# Oral examination: a furnace setting for fine grains

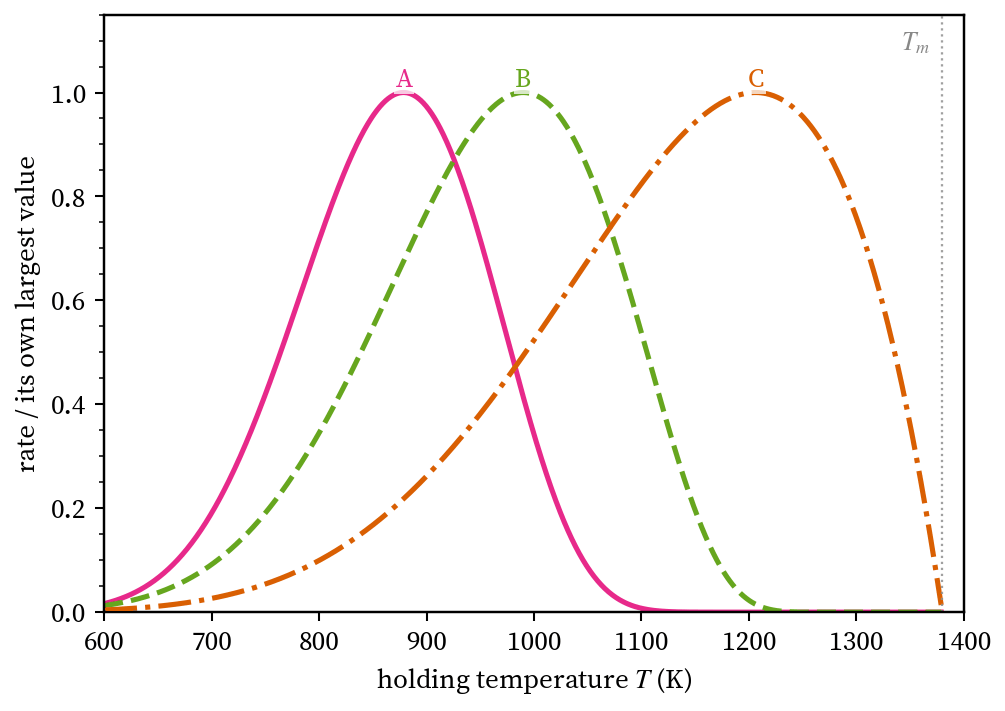

## Naming the curves

**Examiner:** These curves were calculated for a model glass that crystallises from nuclei on flat walls scattered through it. They show the nucleation rate $I$, the growth speed $u$ and the overall rate, which is one over the time to reach a fixed crystallised fraction. Which is which?

**Student:** C runs almost straight down to zero at the melting point $T_m$. That is growth, which vanishes along with the driving force. A is already flat on the axis by about 1150 K. That is nucleation, whose barrier rises as one over the driving force squared. B needs both, so it is the overall rate.

## Setting the furnace

**Examiner:** I want as many grains per volume as possible, from one hold at constant temperature until everything is crystalline. Where do you set the furnace?

**Student:** At the top of A, where nuclei form fastest.

**Examiner:** How long do they go on forming?

**Student:** Until the growing crystals have used up the glass. So slow growth leaves time for more nuclei.

**Examiner:** In this model the final number of grains per volume goes as $(I/u)^{3/4}$. Compare the top of A with 800 K.

**Student:** Under the top of A, curve C stands at about 0.22, so A/C is $1/0.22 \approx 4.5$. At 800 K I read 0.72 and 0.10, which gives 7.2. Each curve is scaled by a constant, so I can compare the ratios: $(7.2/4.5)^{3/4} \approx 1.4$. That is 40% more grains, at a temperature where nucleation is slower! I withdraw my answer.

**Examiner:** Why does the slower nucleation do no harm?

**Student:** Nucleation and growth both wait for atoms to jump into the crystal. Cooling slows those jumps equally for both, so the jump rate cancels in $I/u$. What remains is mostly the nucleation barrier, measured against the thermal energy, and that is lower at 800 K than at the top of A.

**Examiner:** Then why not go down to 700 K?

**Student:** A is about 0.19 there and C a little under 0.03. The ratio is again close to 7, so I gain no grains that I could detect from this plot.

**Examiner:** And what decides between the two settings?

**Student:** Curve B. The holding time goes as one over its height, and between 700 and 800 K it climbs steeply. I choose 800 K: practically the same grain count, in nearly a quarter of the time.

**Examiner:** A colleague will accept fewer grains if the hold takes half as long as yours. Where do you send her?

**Student:** I find the height of B at 800 K, double it, and follow B up its left side to that level. It brings me back almost exactly to my first answer.

Timing: the run behind this needed 0.03 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
